# Margin comments on the die kill ratio

Inspection finds metal-bridge defects on microcontroller dies, and electrical test then passes or fails each die. With $Y_c$ the yield of dies on which no defect was found and $Y_d$ the yield of dies on which at least one was found, the die kill ratio is

$$K = 1-\frac{Y_d}{Y_c}.$$

If the number of defects per die is Poisson with mean $u$, and each defect kills its die independently with probability $k$, then

$$K=\frac{1-e^{-ku}}{1-e^{-u}}.$$

The comments below supply the premises and steps between these two lines.

## 1. Beside "each defect kills independently"

Three separate premises are needed.

- The number $N$ of defects found on a die has $\Pr(N=n)=e^{-u}u^n/n!$, with $u>0$.
- Given $N=n$, each of the $n$ defects is fatal with probability $k$, where $0\le k\le 1$, independently of the others and of $n$.
- The die survives every other cause of failure with probability $Y_0>0$, independently of the number of defects found and of their fatality.

A die passes if it survives the other causes and none of its defects is fatal. One fatal defect is enough to fail the die, and further fatal defects change nothing.

## 2. Beside "the yield of clean dies"

A clean die is one with $N=0$. It has no found defect that could kill it, so it passes with probability

$$Y_c=Y_0.$$

Nothing here requires $Y_0=1$. The clean dies measure the loss from other causes, and the division by $Y_c$ in the definition of $K$ removes that loss. The removal rests on the third premise: if other causes struck defective dies more often than clean ones, two different survival probabilities would stand in numerator and denominator and would not cancel.

Both yields are conditional probabilities. $Y_d$ is the number of passing defective dies divided by the number of defective dies, not by the number of all dies.

## 3. Beside "the yield of defective dies"

Take first a die with exactly $n$ defects. By the second premise all $n$ are harmless with probability $(1-k)^n$, and by the third this multiplies $Y_0$:

$$\Pr(\text{pass}\mid N=n)=Y_0(1-k)^n .$$

A defective die has $N\ge1$, and its count is not Poisson distributed, because the value zero has been excluded. Since $\Pr(N\ge1)=1-e^{-u}$, the conditional weights are

$$q_n=\Pr(N=n\mid N\ge1)=\frac{e^{-u}u^n/n!}{1-e^{-u}},\qquad n=1,2,\dots$$

Averaging the pass probability over these weights gives

$$\frac{Y_d}{Y_0}=\frac{e^{-u}}{1-e^{-u}}\sum_{n=1}^{\infty}\frac{[(1-k)u]^n}{n!}.$$

The sum is the exponential series without its first term, so it equals $e^{(1-k)u}-1$. Multiplication by $e^{-u}$ yields

$$\frac{Y_d}{Y_0}=\frac{e^{-ku}-e^{-u}}{1-e^{-u}} .$$

The subtracted $e^{-u}$ in the numerator is the contribution of the clean dies. If the sum is started at $n=0$ and not divided by $1-e^{-u}$, the result is $e^{-ku}$, which is the corresponding ratio for all dies together.

## 4. Beside "hence K"

Insert $Y_c=Y_0$ and the last expression into the definition and bring both terms over the common denominator:

$$K=\frac{(1-e^{-u})-(e^{-ku}-e^{-u})}{1-e^{-u}}=\frac{1-e^{-ku}}{1-e^{-u}} .$$

The two terms $e^{-u}$ in the numerator cancel, and $Y_0$ has dropped out.

## 5. Beside the numerator and the denominator

The formula is a ratio of two probabilities, and this gives a second derivation. Let $M$ be the number of fatal defects on a die. Given $N=n$ it is binomial, so

$$\Pr(M=m)=\sum_{n=m}^{\infty}\frac{e^{-u}u^n}{n!}\binom{n}{m}k^m(1-k)^{n-m}.$$

Write $n=m+r$ and cancel $n!$ against the binomial coefficient:

$$\Pr(M=m)=e^{-u}\frac{(ku)^m}{m!}\sum_{r=0}^{\infty}\frac{[(1-k)u]^r}{r!}=e^{-ku}\frac{(ku)^m}{m!}.$$

Thus $M$ is Poisson with mean $ku$, and $\Pr(M\ge1)=1-e^{-ku}$. A die with a fatal defect has a defect, so the event $M\ge1$ is contained in the event $N\ge1$, and

$$\Pr(M\ge1\mid N\ge1)=\frac{\Pr(M\ge1)}{\Pr(N\ge1)}=\frac{1-e^{-ku}}{1-e^{-u}}=K .$$

So $K$ is the probability that a defective die carries at least one fatal defect. It belongs to a die, whereas $k$ belongs to a defect.

## 6. Beside "tends to k for small u"

Expand numerator and denominator to second order in $u$:

$$K=\frac{ku-\tfrac12k^2u^2+\dots}{u-\tfrac12u^2+\dots}=k\,\frac{1-\tfrac12ku+\dots}{1-\tfrac12u+\dots}.$$

Since $1/(1-\tfrac12u+\dots)=1+\tfrac12u+\dots$, the product to first order is

$$K=k\left[1+\tfrac12(1-k)u+O(u^2)\right].$$

The limit $u\to0$ is therefore $k$, and the first correction is positive for $0<k<1$. Its origin is the die with two defects, which has two chances to be killed but is counted as one defective die.

## 7. Beside "only for small u"

The word "only" needs a proof that $K$ does not return to $k$ at some larger $u$. Let $0<k<1$ and differentiate the logarithm of $K$:

$$\frac{d\ln K}{du}=\frac{k}{e^{ku}-1}-\frac{1}{e^{u}-1}=\frac{g(ku)-g(u)}{u},\qquad g(x)=\frac{x}{e^x-1}.$$

The derivative of $g$ is

$$g'(x)=\frac{e^x-1-xe^x}{(e^x-1)^2}.$$

Its numerator vanishes at $x=0$ and has the derivative $-xe^x$, which is negative for $x>0$. Hence $g'(x)<0$ for $x>0$. Because $ku<u$, it follows that $g(ku)>g(u)$, and $K$ increases strictly with $u$.

For $u\to\infty$ both exponentials in $K$ vanish, so $K\to1$. As $u$ runs from $0$ to $\infty$, the kill ratio climbs from $k$ to $1$ and lies strictly between them at every finite $u>0$.

The endpoints behave differently. For $k=0$ the formula gives $K=0$, and for $k=1$ it gives $K=1$, whatever the value of $u$. In these two cases $K=k$ without any condition on $u$.

## 8. Beside "Poisson"

The inequality $K\ge k$ does not need the Poisson law. For any distribution of $N$ with $\Pr(N\ge1)>0$, keep the other premises and let $q_n$ be the conditional weights for $n\ge1$. Then

$$K=\sum_{n\ge1}q_n\left[1-(1-k)^n\right],\qquad K-k=\sum_{n\ge2}q_n\left[(1-k)-(1-k)^n\right].$$

The second expression follows from $\sum q_n=1$; its term with $n=1$ is zero. For $n\ge2$ the bracket is at least $(1-k)-(1-k)^2=k(1-k)$ and at most $1-k$. With $Q=\Pr(N\ge2\mid N\ge1)$ this gives

$$k(1-k)\,Q\;\le\;K-k\;\le\;(1-k)\,Q .$$

For fixed $0<k<1$, therefore, $K$ tends to $k$ if and only if $Q$ tends to zero. What matters is that multiple defects become rare among the defective dies. For the Poisson law

$$Q=1-q_1=1-\frac{u}{e^u-1},$$

which does tend to zero with $u$.

A small mean alone is not sufficient. Let defects come in pairs, so that $N=2$ with probability $p$ and $N=0$ otherwise. The mean $2p$ can be made as small as desired, yet every defective die has two defects and

$$K=1-(1-k)^2=k(2-k)$$

for every $p>0$. This differs from $k$ whenever $0<k<1$.

## 9. Beside "with probability k", when bridges differ

Let the $j$-th defect have its own kill probability $\kappa_j$, drawn independently for each defect from one distribution with mean $k$, and independently of $N$. Given the $\kappa_j$, let the defects act independently. The probability that $n$ defects are all harmless is then

$$\left\langle\prod_{j=1}^{n}(1-\kappa_j)\right\rangle=\prod_{j=1}^{n}\left(1-\langle\kappa_j\rangle\right)=(1-k)^n .$$

This is the factor used in comment 3, so the formula for $K$ stands with $k$ as the mean kill probability.

The factorization is lost if all defects on one die share a common random value $\kappa$ that is not constant. The average is then $\langle(1-\kappa)^n\rangle$, and by Jensen's inequality for the convex function $x^n$ on $0\le x\le1$ it is at least $(1-k)^n$. The defective dies then yield at least as well as the formula states, and $K$ is at most the value given by the formula.

## 10. Beside "no defect was found"

A die classed as clean may carry bridges that inspection missed. Let the total number of bridges on a die be Poisson with mean $w$, and let each be found independently with probability $b$, where $0<b<1$. The joint probability of $s$ found and $v$ missed bridges is

$$\frac{e^{-w}w^{s+v}}{(s+v)!}\binom{s+v}{s}b^s(1-b)^v=\frac{e^{-bw}(bw)^s}{s!}\cdot\frac{e^{-(1-b)w}[(1-b)w]^v}{v!}.$$

The product form shows that the two counts are independent Poisson variables. If a missed bridge is fatal with probability $k'$, independently of everything else, comment 5 applied to the missed bridges shows that none of them is fatal with probability $e^{-k'(1-b)w}$. By independence this factor is the same for dies classed as clean and for dies classed as defective. It can be absorbed in $Y_0$, and it cancels from $K$.

The formula for $K$ therefore survives incomplete detection, with $u=bw$ the mean number of found defects and $k$ the kill probability of a found defect. The value of $k'$ need not equal $k$.

## 11. Beside "estimate k from K"

Multiply the formula by its denominator:

$$K(1-e^{-u})=1-e^{-ku}.$$

Solving for $k$ gives

$$k=-\frac1u\ln\left[1-K(1-e^{-u})\right].$$

For $0\le K\le1$ the bracket lies between $e^{-u}$ and $1$, so the result lies between $0$ and $1$.

The mean $u$ can be taken from the same inspection. If $f_0$ is the fraction of dies classed as clean, the Poisson law gives $f_0=e^{-u}$, hence $u=-\ln f_0$.

There is a shorter route to the same $k$. The yield of all dies is

$$Y=f_0Y_c+(1-f_0)Y_d=Y_c\left[1-(1-f_0)K\right]=Y_c\,e^{-ku}.$$

The second equality uses $Y_d=Y_c(1-K)$, and the third uses the identity at the head of this comment. Taking logarithms and inserting $u=-\ln f_0$,

$$k=\frac{\ln(Y_c/Y)}{\ln(1/f_0)} .$$

The yield law contains $k$, not $K$. Writing $Y_ce^{-Ku}$ in its place predicts too low a yield for $0<k<1$, because $K>k$ by comment 7.

## 12. Numerical illustration: metal bridges on microcontroller dies

A model lot of microcontroller dies has the following stipulated readings.

| Class after inspection | Dies | Dies that pass |
|---|---:|---:|
| No metal bridge found | 1100 | 1012 |
| At least one metal bridge found | 900 | 540 |

The fractions in the lot are equated to the probabilities of the model, and the premises of comment 1 are assumed to hold.

**Yields and kill ratio.** The clean dies yield $Y_c=$ 0.920 and the defective dies $Y_d=$ 0.600. The definition gives $K=$ 0.348.

**Mean defect number.** The clean fraction is $f_0=$ 0.550, so $u=-\ln f_0=$ 0.598 found bridges per die.

**Kill probability of one bridge.** The inversion in comment 11 gives $k=$ 0.285. The shorter route starts from the yield of all dies, $Y=$ 0.776, and gives $k=$ 0.285, in agreement. The kill ratio exceeds the kill probability by the factor $K/k=$ 1.22.

**Effect of confusing the two.** The yield law with $k$ returns $Y_ce^{-ku}=$ 0.776, the yield of the lot. With $K$ put in the place of $k$ it would give 0.747, which is too low.

**A change in $K$ without a change in $k$.** Let the mean number of found bridges double while $k$ stays the same. The kill ratio becomes

$$K(2u)=\frac{1-e^{-2ku}}{1-e^{-2u}},$$

with the value 0.414. It has risen from 0.348, although each bridge is as likely to kill as before.

The climb of $K$ from $k$ to 1, proved in comment 7, is plotted here against the mean number $u$ of found bridges per die, with the kill probability held at the lot's value $k=$ 0.285. At small $u$ the kill ratio lies close to the level $k$; it is already clearly above it at the $u$ of the lot, rises further when $u$ doubles, and approaches 1 at large $u$.

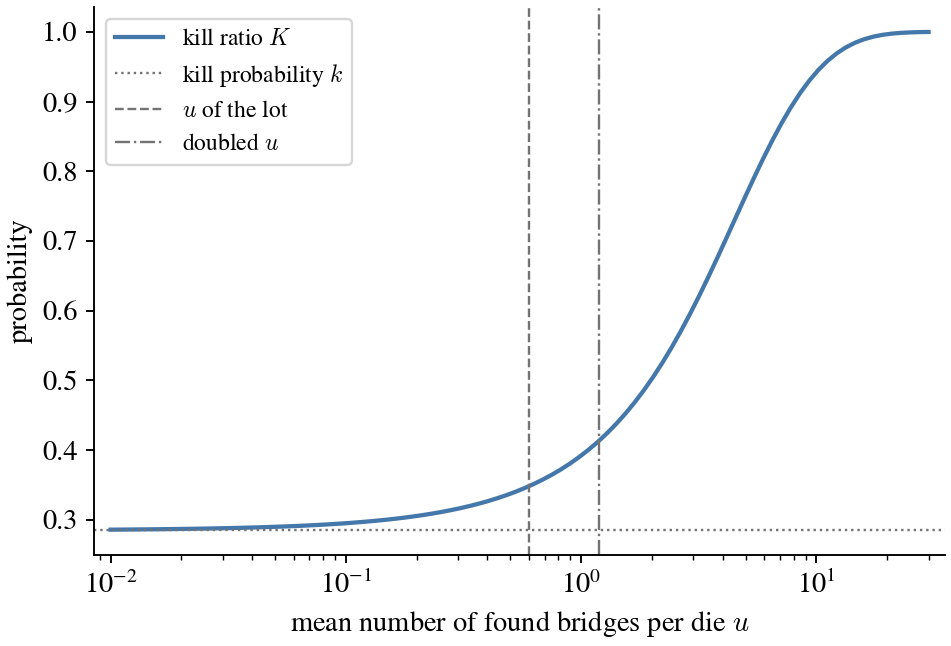

